# Lifetime penalty of supply noise and ripple

When the damage rate of a transistor grows exponentially with voltage, an upward excursion of the supply costs more life than an equal downward excursion saves. A fluctuating supply therefore shortens life even if its mean voltage is unchanged. For a damage rate proportional to $e^{gV}$, this page derives two results:

| Disturbance around the mean voltage | Life is divided by | Equivalent constant voltage rise |
|---|---|---|
| Gaussian noise, standard deviation $s$ | $e^{g^2s^2/2}$ | $g s^2/2$ |
| Sinusoidal ripple, amplitude $a$ | $I_0(ga)$ | $\ln I_0(ga)/g$ |

Here $I_0$ is the modified Bessel function of the first kind and order zero. The amplitude $a$ is measured from the mean to the peak, so the peak-to-peak ripple is $2a$.

## Premises and symbols

1. **Quasi-static damage rate.** At every instant the rate follows the voltage present at that instant,
$$r(V)=r_0\,e^{gV},\qquad g>0 .$$
The rate has the unit of inverse time and $g$ the unit of inverse voltage. Temperature and all other stresses are constant.

2. **Linear accumulation.** Damage is the dimensionless integral
$$D(t)=\int_0^t r\big(V(t')\big)\,dt' ,$$
without recovery. The device fails when $D$ reaches a threshold $D_f$, which belongs to the device and does not depend on the supply waveform.

3. **Supply voltage.** $V(t)=V_0+n(t)$, where $V_0$ is the mean and $n(t)$ the disturbance.

4. **Noise.** In the noise case $n(t)$ is a stationary Gaussian process with continuous paths, zero mean and covariance
$$C(\tau)=\langle n(t)\,n(t+\tau)\rangle=s^2e^{-|\tau|/\tau_c}.$$
Angle brackets denote the average over realisations of the noise. The standard deviation $s$ is the rms noise, because the mean of $n$ is zero.

5. **Ripple.** In the ripple case $n(t)=a\cos(\omega t+\varphi)$, with period $T_p=2\pi/\omega$.

## Step 1: the penalty is a time average

At the constant voltage $V_0$ the damage grows as $r(V_0)\,t$, so the undisturbed life $t_0$ satisfies
$$D_f=r(V_0)\,t_0 .$$

With the disturbance, the exponential law separates into two factors, $r(V_0+n)=r(V_0)\,e^{gn}$. The disturbed life $t_f$ therefore satisfies
$$D_f=r(V_0)\int_0^{t_f}e^{gn(t)}\,dt .$$

Equating the two expressions for $D_f$ and dividing by $r(V_0)\,t_f$ gives the penalty factor
$$P\equiv\frac{t_0}{t_f}=\frac{1}{t_f}\int_0^{t_f}e^{gn(t)}\,dt .$$

The prefactor $r_0$, the threshold $D_f$ and the mean voltage $V_0$ have all cancelled from the right-hand integrand. What remains is to average $e^{gn}$ over time.

The direction of the effect follows at once. For every real $u$, $e^u\ge 1+u$, because the exponential is convex and $1+u$ is its tangent at zero. Setting $u=gn$ and averaging,
$$P\ge 1+\frac{g}{t_f}\int_0^{t_f}n(t)\,dt .$$
If the disturbance averages to zero over the life, then $P\ge1$: the disturbance cannot lengthen life.

## Step 2: the Gaussian average

At any fixed time, $n$ has the Gaussian probability density of standard deviation $s$. The average of $e^{gn}$ over realisations is
$$M\equiv\langle e^{gn}\rangle=\frac{1}{s\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\!\left(gx-\frac{x^2}{2s^2}\right)dx .$$

Complete the square in the exponent:
$$gx-\frac{x^2}{2s^2}=\frac{g^2s^2}{2}-\frac{(x-gs^2)^2}{2s^2}.$$
Expanding the last square confirms this: it contributes $-x^2/(2s^2)+gx-g^2s^2/2$, and the constant cancels against the first term.

The constant factor leaves the integral. The rest is a normalised Gaussian centred at $gs^2$, whose integral is 1. Hence
$$M=e^{g^2s^2/2}.$$

The shifted Gaussian has a direct meaning: it is the distribution of $n$ weighted by the damage done at each value. The average damage is thus done at a voltage $gs^2$ above $V_0$. This shift is twice the equivalent constant rise found in Step 4, and the two must not be interchanged.

## Step 3: from the average to the life of one device

Step 1 asks for a time average along one noise record, while Step 2 gives an average over realisations. The gap is closed by showing that the time average has a small spread when the life contains many correlation times.

**Variance of the time average.** Define
$$A_T=\frac1T\int_0^T e^{gn(t)}\,dt .$$
Its mean is $M$, since every instant contributes the same mean. For two instants separated by $\tau$, the sum $n(t)+n(t+\tau)$ is Gaussian with zero mean and variance $2s^2+2C(\tau)$. Applying the result of Step 2 to this sum,
$$\langle e^{gn(t)}e^{gn(t+\tau)}\rangle=e^{g^2s^2+g^2C(\tau)}=M^2e^{g^2C(\tau)} .$$
Subtracting $M^2$ gives the covariance $M^2\big(e^{g^2C(\tau)}-1\big)$.

The variance of $A_T$ is the double time integral of this covariance divided by $T^2$. In the square of side $T$, the pairs of instants with separation between $\tau$ and $\tau+d\tau$ cover the area $2(T-\tau)\,d\tau$. The relative variance is therefore
$$v_T\equiv\frac{\operatorname{Var}A_T}{M^2}=\frac{2}{T}\int_0^T\left(1-\frac{\tau}{T}\right)\left(e^{g^2C(\tau)}-1\right)d\tau .$$

Because $C(\tau)>0$, the integrand is not negative. Replacing the first bracket by 1 and the upper limit by infinity can thus only raise the value. Write $q=g^2s^2$ and expand the exponential:
$$v_T\le\frac2T\sum_{k=1}^{\infty}\frac{q^k}{k!}\int_0^\infty e^{-k\tau/\tau_c}\,d\tau=\frac{2\tau_c}{T}\,S(q),\qquad S(q)=\sum_{k=1}^{\infty}\frac{q^k}{k\,k!}.$$
Sum and integral may be exchanged because all terms are positive.

**Bound on the life.** Let $t_*=t_0/M$ be the predicted life and let $0<\delta<1$. Damage increases with time, so the device survives beyond $T$ precisely when $D(T)<D_f$, which means $A_T<t_0/T$.

- *Life too long.* Take $T=(1+\delta)t_*$. Survival beyond $T$ requires $A_T<M/(1+\delta)$, a shortfall from the mean of more than $M\delta/(1+\delta)$. Chebyshev's inequality bounds its probability by
$$v_T\frac{(1+\delta)^2}{\delta^2}\le\frac{2\tau_cS(q)}{t_*}\,\frac{1+\delta}{\delta^2}.$$
- *Life too short.* Take $T=(1-\delta)t_*$. Failure by $T$ requires $A_T\ge M/(1-\delta)$, an excess of at least $M\delta/(1-\delta)$. Its probability is at most
$$v_T\frac{(1-\delta)^2}{\delta^2}\le\frac{2\tau_cS(q)}{t_*}\,\frac{1-\delta}{\delta^2}.$$

Adding the two bounds,
$$\Pr\!\left(\left|\frac{t_f}{t_*}-1\right|>\delta\right)\le\frac{4\tau_c\,S(q)}{t_*\,\delta^2}.$$

For fixed $\delta$ and $q$ the right side tends to zero as $\tau_c/t_*\to0$. In this limit the life of each device converges in probability to
$$t_f=t_0\,e^{-g^2s^2/2},\qquad P=e^{g^2s^2/2}.$$
The correlation time enters the spread of the life but not the penalty itself.

## Step 4: the equivalent constant voltage rise

Let $\Delta V$ be the constant rise that would shorten life by the same factor. At the constant voltage $V_0+\Delta V$ the damage rate is $r(V_0)\,e^{g\Delta V}$, so life is divided by $e^{g\Delta V}$. Setting this equal to $P$ gives
$$\Delta V=\frac{\ln P}{g}.$$
For Gaussian noise,
$$\Delta V=\frac{g s^2}{2}.$$

Two consequences help when a noise specification is read:

- Doubling the rms noise multiplies the equivalent rise by four.
- Adding the rms noise itself to the supply voltage is a different prescription. Since $\Delta V/s=gs/2$, it overstates the penalty when $gs<2$ and understates it when $gs>2$.

The formula can also be turned into a noise limit. To keep the penalty at or below a chosen $P_{\max}>1$, take logarithms of $e^{g^2s^2/2}\le P_{\max}$:
$$s\le\frac{\sqrt{2\ln P_{\max}}}{g}.$$

## Step 5: sinusoidal ripple

With $\theta=\omega t+\varphi$, the average of $e^{gn}$ over one full period is
$$\frac1{2\pi}\int_0^{2\pi}e^{ga\cos\theta}\,d\theta .$$
The starting phase has dropped out because the integrand is periodic.

Expand the exponential in powers of $ga\cos\theta$. Odd powers of the cosine average to zero, since $\cos(\theta+\pi)=-\cos\theta$. For even powers, write $\cos\theta=(e^{i\theta}+e^{-i\theta})/2$ and use the binomial theorem. The one term of $\cos^{2k}\theta$ that does not oscillate contains $k$ factors of each exponential, so
$$\frac1{2\pi}\int_0^{2\pi}\cos^{2k}\theta\,d\theta=\frac{1}{4^k}\binom{2k}{k}=\frac{(2k)!}{4^k(k!)^2}.$$

Multiplying by the series coefficient $(ga)^{2k}/(2k)!$ cancels the factor $(2k)!$:
$$\frac1{2\pi}\int_0^{2\pi}e^{ga\cos\theta}\,d\theta=\sum_{k=0}^{\infty}\frac{(ga/2)^{2k}}{(k!)^2}=I_0(ga).$$
The last equality is the power series that defines $I_0$. The exponential series converges uniformly on the period, which permits the integration term by term.

**An incomplete last period.** Let $N$ be the number of full periods completed before failure, so that $NT_p\le t_f<(N+1)T_p$. By Step 1, $t_0$ is the integral of the positive function $e^{gn}$ up to $t_f$. Each full period contributes $T_pI_0(ga)$, hence
$$N T_p\,I_0(ga)\le t_0<(N+1)T_p\,I_0(ga).$$
After division by $I_0(ga)$, both $t_0/I_0(ga)$ and $t_f$ lie in the same interval of length $T_p$. Therefore
$$\left|t_f-\frac{t_0}{I_0(ga)}\right|<T_p .$$
When the life contains many periods, the ripple divides it by $I_0(ga)$, with a relative deviation that vanishes as $T_p/t_f\to0$.

By Step 4 the equivalent constant rise is $\Delta V=\ln I_0(ga)/g$. Its expansion for small $ga$ follows from the first terms of the series, $I_0(z)=1+z^2/4+z^4/64+\dots$:
$$\ln I_0(z)=\frac{z^2}{4}-\frac{z^4}{64}+\dots,\qquad \Delta V=\frac{ga^2}{4}-\frac{g^3a^4}{64}+\dots$$

## Step 6: noise and ripple compared and combined

**Equal rms value.** The mean square of the ripple is $a^2/2$, so it has the rms value $s$ when $a=\sqrt2\,s$. Then $(ga/2)^2=g^2s^2/2$, and the two penalties are
$$I_0(\sqrt2\,gs)=\sum_{k=0}^\infty\frac{(g^2s^2/2)^k}{(k!)^2},\qquad e^{g^2s^2/2}=\sum_{k=0}^\infty\frac{(g^2s^2/2)^k}{k!}.$$
The terms agree for $k=0$ and $k=1$. For $k\ge2$ the ripple term is smaller, because $(k!)^2>k!$. At equal nonzero rms value, Gaussian noise thus costs more life than a sinusoid, and the difference starts at fourth order in $gs$.

The curves for noise and ripple nearly coincide at small $gs$ and separate as it grows, with the noise curve above. They show the equivalent constant rise of Step 4 as $g\,\Delta V=\ln P$ against $gs$, with the ripple amplitude set to $a=\sqrt2\,s$ throughout. The straight line stands for adding the rms value itself to the supply voltage, and the noise curve crosses it at $gs=2$.

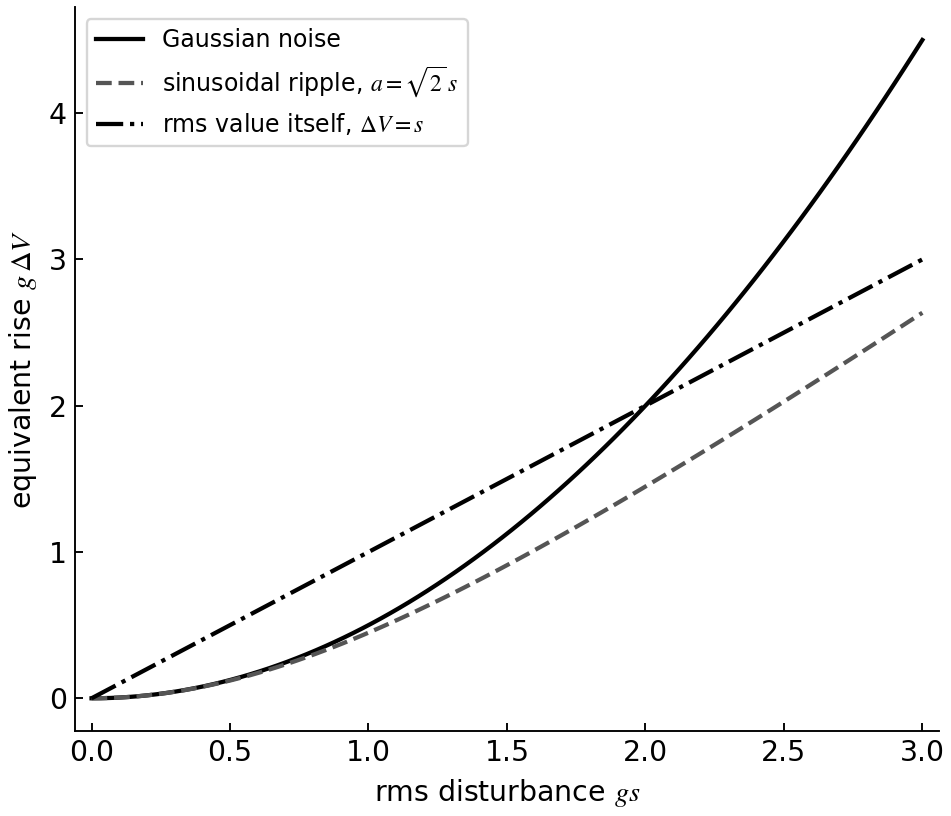

**Both at once.** Let the supply carry Gaussian noise $x(t)$ and a ripple $y(t)$ of fixed phase. The expected damage in one ripple period is
$$r(V_0)\int_0^{T_p}e^{gy(t)}\,\langle e^{gx(t)}\rangle\,dt=r(V_0)\,T_p\,e^{g^2s^2/2}\,I_0(ga).$$
The factors of the mean damage rate multiply, and by the logarithm in Step 4 the equivalent voltage rises add.

## Step 7: how far the exponential law must hold

A Gaussian variable has no upper bound, so the premise $r\propto e^{gV}$ was used at all voltages. The damage-weighted distribution of Step 2 shows how much of the result comes from large excursions. It has centre $gs^2$ and standard deviation $s$. The share of the mean damage done outside the window $-c\le n\le c$ is
$$\varepsilon=\frac12\operatorname{erfc}\!\left(\frac{c-gs^2}{\sqrt2\,s}\right)+\frac12\operatorname{erfc}\!\left(\frac{c+gs^2}{\sqrt2\,s}\right).$$
The first term belongs to the upper tail and the second to the lower tail.

Suppose the rate follows the exponential inside the window and lies anywhere between zero and the exponential outside it. The mean damage rate then lies between $(1-\varepsilon)$ and 1 times the value derived above. A rate that exceeds the exponential outside the window is not covered by this bound.

## Step 8: a population of devices

Let $D_f$ vary from device to device, independently of the supply. Each device has its own $t_0$, but $P$ does not contain $D_f$. In the limits of Steps 3 and 5, every life is divided by the same factor. If $F(t)$ is the fraction failed by time $t$ at the constant voltage $V_0$, the fraction failed with the disturbance is $F(Pt)$.

For a Weibull distribution, $F(t)=1-\exp[-(t/\eta)^\beta]$, this replaces $\eta$ by $\eta/P$ and leaves the slope $\beta$ unchanged. At a fixed time, $-\ln(1-F)$ is multiplied by $P^\beta$.

## Numerical illustration: a logic core with a noisy supply

Consider a model logic core with mean supply $V_0=$ 0.8 V and Gaussian noise of $s=$ 25 mV rms. The voltage acceleration is an assumed parameter, $g=$ 25 V$^{-1}$. The undisturbed life, $t_0=$ 10⁸ s, and the noise correlation time, $\tau_c=$ 10 ns, are assumed as well. The results belong to this model.

The equivalent rise for the noise is $gs^2/2=$ 7.81 mV. The table sets the noise beside a sinusoidal ripple of the same rms value.

| Quantity | Gaussian noise | Sinusoidal ripple |
|---|---|---|
| Size of disturbance | $s=$ 25 mV | $a=$ 35.4 mV |
| Dimensionless size | $gs=$ 0.625 | $ga=$ 0.884 |
| Life divided by | 1.216 | 1.205 |
| Life remaining | 82.3 % | 83.0 % |
| Equivalent constant rise | 7.81 mV | 7.46 mV |

The noisy core ages like a quiet core at 0.8078 V. Its predicted life is $t_*=$ 8.23 × 10⁷ s.

The bound of Step 3 tells how sharply this life is defined. With $\delta=$ 0.001, the probability that noise moves the life of a given device by more than this relative amount is at most 2.1 × 10⁻¹⁰.

For a window of $c=4s$, the share of damage from outside is $\varepsilon=$ 0.037 %. The exponential law is therefore needed mainly within 100 mV of the mean supply, under the condition on the outside rate stated in Step 7.

Finally, let the permitted penalty be $P_{\max}=$ 1.1. The noise limit of Step 4 is then 17.5 mV rms, which the present supply exceeds.